# Why does one exponential bound cover both missing and bridging features?

**Question.** I am setting margins for a narrow EUV space that absorbs a mean of 80 stray photons. My resist stays where it has absorbed enough light. Too many photons in the space therefore leave a bridge, and too few in the line beside it make the line go missing. A planning note says that if the mean absorbed count is $n$ and failure needs a count at or beyond $fn$, then the failure probability is at most

$$\exp[-n(1-f+f\ln f)]$$

in both cases, with $f<1$ for missing features and $f>1$ for bridges. It adds that the first tail is thinner than a Gaussian's and the second fatter. How is this derived? I would trust it more if two unrelated arguments gave the same formula. And does the difference from a Gaussian matter for my space?

---

## Answer

The bound follows from an average over an exponential weight. It also follows from watching how the tail grows as the mean is moved towards the threshold. The second argument needs no exponential average, so the two make a real cross-check.

### Conventions

Let $N$ be the number of photons absorbed in one fixed resist volume, and let it be Poisson distributed with mean $n>0$:

$$p_j(n)=P(N=j)=e^{-n}\frac{n^j}{j!},\qquad j=0,1,2,\dots$$

The line and the space each have their own volume and their own mean. The number $f$ is the failing count divided by the mean of the volume in question. "Beyond" means above for a bridge and below for a missing feature. Define

$$h(f)=1-f+f\ln f,\qquad h(0)=1,$$

where the value at zero is the limit $f\to0$. The claim is

$$P(N\ge fn)\le e^{-nh(f)}\quad(f>1),\qquad P(N\le fn)\le e^{-nh(f)}\quad(0\le f<1).$$

Three properties of $h$ are needed below. First, $h(1)=0$. Second, $h'(f)=\ln f$, which is negative below 1 and positive above 1. Third, it follows that $h$ is positive on both sides of 1 and grows as $f$ moves away from 1. A more distant threshold therefore has a smaller bound.

### Derivation 1: an exponential weight

**Replace the tail by an average.** Take a bridge first, so $f>1$, and choose any $s\ge0$. The weight $e^{s(N-fn)}$ is at least 1 whenever $N\ge fn$, and it is positive for every other count. It is therefore never smaller than the indicator of failure, which is 1 for a failing count and 0 otherwise. Averaging both gives

$$P(N\ge fn)\le E\!\left[e^{s(N-fn)}\right].$$

For a missing feature, $f<1$, choose $s\le0$ instead. Now the weight is at least 1 whenever $N\le fn$, and the same average bounds $P(N\le fn)$. The two failures differ in the sign of $s$.

**Compute the average.** The exponential series gives

$$E[e^{sN}]=e^{-n}\sum_{j=0}^{\infty}\frac{(ne^s)^j}{j!}=e^{n(e^s-1)}.$$

Both tails are therefore bounded by $e^{\varphi(s)}$ with

$$\varphi(s)=n(e^s-1)-sfn,$$

for every $s$ of the permitted sign.

**Choose the best weight.** The derivatives are

$$\varphi'(s)=n(e^s-f),\qquad \varphi''(s)=ne^s>0.$$

For $f>0$ the function has a single minimum, at $s=\ln f$. This is positive for $f>1$ and negative for $f<1$, so it has the permitted sign in each case. Inserting it gives

$$\varphi(\ln f)=n(f-1)-nf\ln f=-nh(f),$$

which is the claimed exponent.

**The end point.** For $f=0$ the bound is $e^{n(e^s-1)}$ with $s\le0$. Letting $s\to-\infty$ gives $e^{-n}$, in agreement with $h(0)=1$. Since $P(N=0)=e^{-n}$, the bound is attained there. This completes the first derivation.

### Derivation 2: move the mean to the threshold

Hold the failing count fixed at an integer $k\ge1$ and let the mean $m$ vary. Define

$$U(m)=\sum_{j=k}^{\infty}p_j(m),\qquad L(m)=\sum_{j=0}^{k}p_j(m),$$

the bridging and missing probabilities at mean $m$. The comparison function is

$$B(m)=\frac{p_k(m)}{p_k(k)}=e^{k-m}\left(\frac mk\right)^k .$$

It states how much less probable the count $k$ is at mean $m$ than at mean $k$. Setting $m=n$ and $k=fn$ gives

$$\ln B(n)=fn-n-fn\ln f=-nh(f).$$

The task is thus to show $U(n)\le B(n)$ for $n<k$ and $L(n)\le B(n)$ for $n>k$.

**How the tails change with the mean.** Differentiating the Poisson probabilities gives

$$\frac{dp_j}{dm}=p_{j-1}-p_j,\qquad p_{-1}=0.$$

The sum over $j=0,\dots,k$ telescopes, so $L'(m)=-p_k(m)$. Writing $U$ as 1 minus the finite sum over $j=0,\dots,k-1$ gives $U'(m)=p_{k-1}(m)$. The comparison function obeys

$$\frac{B'(m)}{B(m)}=\frac km-1 .$$

**Bridges, $m<k$.** Successive terms of $U$ have the ratio

$$\frac{p_{j+1}}{p_j}=\frac{m}{j+1}<\frac mk\qquad(j\ge k).$$

A geometric series that starts from $p_k$ therefore bounds the tail:

$$U(m)\le\frac{p_k(m)}{1-m/k}.$$

Since $p_{k-1}=(k/m)\,p_k$, the relative growth rate of the tail satisfies

$$\frac{U'}{U}=\frac km\,\frac{p_k}{U}\ge\frac km\left(1-\frac mk\right)=\frac km-1=\frac{B'}{B}.$$

The ratio $U/B$ thus does not fall as $m$ rises from $n$ to $k$. At the end of this path $B(k)=1$, and hence

$$\frac{U(n)}{B(n)}\le\frac{U(k)}{B(k)}=U(k)\le1 .$$

This is the bridging bound.

**Missing features, $m>k$.** Now descend from $k$. The terms of $L$ have the ratio

$$\frac{p_{j-1}}{p_j}=\frac jm\le\frac km\qquad(j\le k),$$

so that

$$L(m)\le\frac{p_k(m)}{1-k/m}.$$

It follows that

$$\frac{L'}{L}=-\frac{p_k}{L}\le-\left(1-\frac km\right)=\frac{B'}{B}.$$

The ratio $L/B$ does not rise as $m$ increases from $k$ to $n$, and

$$\frac{L(n)}{B(n)}\le\frac{L(k)}{B(k)}=L(k)\le1 .$$

For $k=0$ the probability is $e^{-n}$ directly, which equals $e^{-nh(0)}$.

**Thresholds that are not integers.** If $fn$ lies between two integers, a bridge needs the next integer above it and a missing feature the next one below. Both lie farther from the mean than $fn$ does. Because $h$ grows away from 1, the bound at that integer is no larger than the bound at $fn$. This completes the second derivation.

**A bonus.** The last steps prove more than the claim. For an integer threshold $k=fn$, the bound may be multiplied by $U(k)$ for a bridge or by $L(k)$ for a missing feature. These are the failure probabilities of a volume whose mean sits at the threshold.

### What each route assumes

**Derivation 1** uses the distribution through one inequality, $E[e^{sN}]\le e^{n(e^s-1)}$ at $s=\ln f$. It needs neither an integer threshold nor the individual probabilities. It therefore extends to a fixed number of incoming photons, each absorbed independently with its own probability $q_i$, where $\sum_i q_i=n$. For each photon

$$1+q_i(e^s-1)\le e^{q_i(e^s-1)},$$

because $1+x\le e^x$. Multiplying these factors gives the required inequality, and the bound holds unchanged.

**Derivation 2** uses the Poisson formula itself, and for all means between $n$ and $k$. It needs the ratio of neighbouring probabilities and their derivative with respect to the mean. It works with integer thresholds and then extends to the rest. In return it supplies the extra factors $U(k)$ and $L(k)$, and it shows how the tails respond to a change of mean.

**Both** assume that $n$ is fixed and that the things counted arrive independently. The second premise matters. Suppose that each absorption event produces two counts together, so $N=2M$ with $M$ Poisson of mean $n/2$. Then $N\ge fn$ means $M\ge f(n/2)$, and the bound becomes $e^{-nh(f)/2}$. Pairing halves the exponent. For such pairs, the number to insert for $n$ is therefore $n/2$, the mean number of independent absorption events.

If dose or overlay errors shift the mean, the signs of $U'$ and $L'$ tell you which value to use. $U$ rises with the mean and $L$ falls with it. When the space's mean stays at or below some $n_{\max}$ that lies below the threshold, the bridging bound at $n_{\max}$ covers every case, and also any average over them. For the line, use the lowest mean, provided that it lies above the threshold.

### Thinner and fatter than which Gaussian?

Compare with a Gaussian variable $X$ of the same mean $n$ and the same variance $n$. Its exponential average is

$$E[e^{s(X-n)}]=e^{ns^2/2}.$$

The method of Derivation 1 then gives the exponent $ns^2/2-sn(f-1)$, with its minimum at $s=f-1$. Both Gaussian tails are thus bounded by $e^{-n(f-1)^2/2}$. The difference between the two exponents, per unit mean, is

$$D(f)=h(f)-\tfrac12(f-1)^2,\qquad D(1)=0,\qquad D'(f)=\ln f-(f-1).$$

Since $\ln f<f-1$ for every positive $f\ne1$, $D$ falls steadily through zero at $f=1$. Hence:

- For $f<1$, $D>0$: the Poisson bound is smaller than the Gaussian one.
- For $f>1$, $D<0$: the Poisson bound is larger.

Near the mean, with $f=1+\delta$, the leading difference is $D\approx-\delta^3/6$. The odd power gives the two sides opposite signs.

An ordering of upper bounds does not by itself order the probabilities. For that, fix $f$ and let $n$ grow through values for which $k=fn$ is an integer.

*Upper tail.* The tail contains the term $p_k$, and Stirling's inequality $k!\le e\sqrt k\,(k/e)^k$ for $k\ge1$ gives

$$P(N\ge k)\ge p_k(n)\ge\frac{e^{-nh(f)}}{e\sqrt{fn}} .$$

Dividing by the Gaussian bound, the ratio of the Poisson tail to the Gaussian tail is at least $e^{-nD(f)}/(e\sqrt{fn})$. With $D<0$ this grows without limit.

*Lower tail.* With $x=(1-f)\sqrt n$, the Gaussian tail is at least

$$\frac{x}{1+x^2}\,\frac{e^{-x^2/2}}{\sqrt{2\pi}}$$

by Mills' inequality. The ratio of the Poisson tail to the Gaussian tail is then at most $\sqrt{2\pi}\,e^{-nD(f)}(1+x^2)/x$. With $D>0$ this tends to zero.

So "thinner" and "fatter" hold for the probabilities themselves at fixed $f$ and sufficiently large $n$.

### Your space, with numbers

Your question fixes the mean of the space at 80. The rest is a model. I assume a line volume with a mean of 240 absorbed photons and a shared threshold of $K=$ 120 photons. A count of $K$ itself is treated as a failure in either place. The Gaussian tails are evaluated at $K$, without a half-count correction.

| Quantity | Bridge in the space | Missing line |
|---|---|---|
| Mean $n$ | 80 | 240 |
| $f=K/n$ | 1.50 | 0.500 |
| $h(f)$ | 0.108 | 0.153 |
| Bound $e^{-nh(f)}$ | 1.74 × 10⁻⁴ | 1.02 × 10⁻¹⁶ |
| Bound with the extra factor | 8.92 × 10⁻⁵ | 5.34 × 10⁻¹⁷ |
| Summed Poisson tail | 1.82 × 10⁻⁵ | 7.36 × 10⁻¹⁸ |
| Gaussian bound | 4.54 × 10⁻⁵ | 9.36 × 10⁻¹⁴ |
| Gaussian tail | 3.87 × 10⁻⁶ | 4.74 × 10⁻¹⁵ |

In this model the Gaussian tail understates the bridging probability by a factor of 4.70 and overstates the missing-line probability by a factor of 645. For the space, the Gaussian errs on the unsafe side.

**Choosing a threshold for a target.** Suppose that you want a bridging probability of at most $\varepsilon=$ 10⁻¹² per space, an assumed target. It is sufficient that $h(f)\ge\ln(1/\varepsilon)/n$. To solve the equality, write it as

$$f(\ln f-1)=\frac{\ln(1/\varepsilon)}{n}-1$$

and set $w=\ln f-1$. This gives $we^w=[\ln(1/\varepsilon)/n-1]/e$, and therefore

$$f=\exp\!\left[1+W_0\!\left(\frac{\ln(1/\varepsilon)/n-1}{e}\right)\right],$$

where $W_0$ is the principal branch of the Lambert function. That branch has $w\ge-1$, which selects $f\ge1$. For your mean, $f=$ 1.94, and the first whole count above $fn$ is 156.

The Gaussian bound would ask for $n+\sqrt{2n\ln(1/\varepsilon)}$, which rounds up to 147. At that threshold the single Poisson term $p_k$ is already 5.93 × 10⁻¹², which exceeds the target before any higher count is added. The Gaussian rule misses the target here.

**Balancing the two failures.** Between the two means, raising $K$ lowers the bridging bound and raises the missing-line bound. The larger of the two is therefore smallest where they are equal. With $n_s$ for the space and $n_l$ for the line, equality reads

$$n_s-K+K\ln\frac K{n_s}=n_l-K+K\ln\frac K{n_l}.$$

The terms $-K$ and $K\ln K$ cancel, leaving

$$K_*=\frac{n_l-n_s}{\ln(n_l/n_s)} .$$

For the model this is 145.6, and each bound there equals 4.11 × 10⁻¹⁰. By the union bound, the probability that either failure occurs in the pair is at most twice that value, even if the two counts are correlated.

The shared threshold $K$ is varied in the plot, which shows the Poisson and Gaussian bounds for both failures with the means held at $n_s=$ 80 and $n_l=$ 240. The two Poisson bounds cross at $K_*$. The Gaussian bound lies below the Poisson one for the bridge and above it for the missing line.

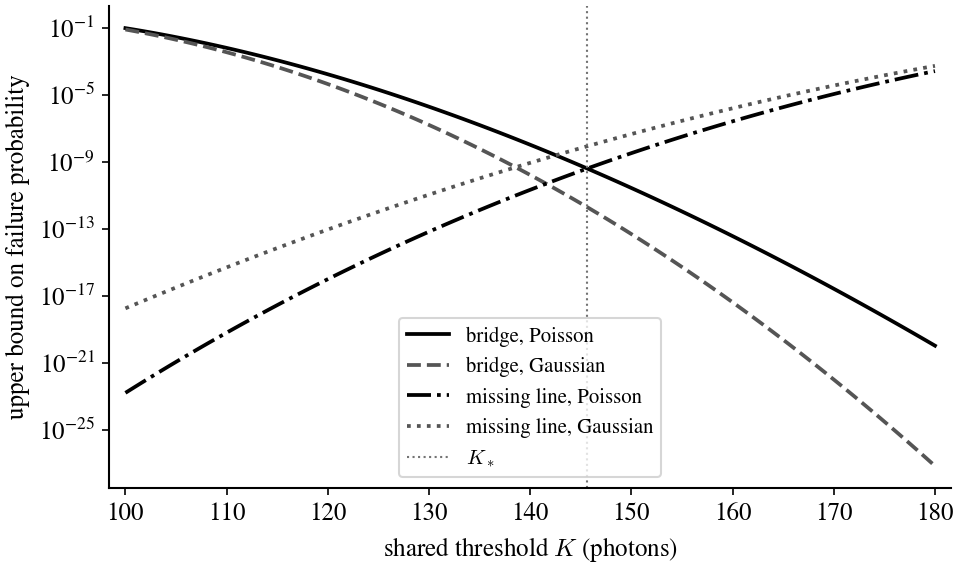

**Adding an overlay or dose error.** Return to $K=$ 120 and assume that the error raises the space's mean to at most 88. The bridging bound changes by the factor

$$\frac{B(n_{\max})}{B(n)}=e^{-(n_{\max}-n)}\left(\frac{n_{\max}}{n}\right)^K,$$

which is 31.1 here and takes the bound to 0.00541. 

So the note's formula stands, for both failures and by both routes. For your space, use the Poisson exponent with the highest stray mean that your placement and dose errors allow.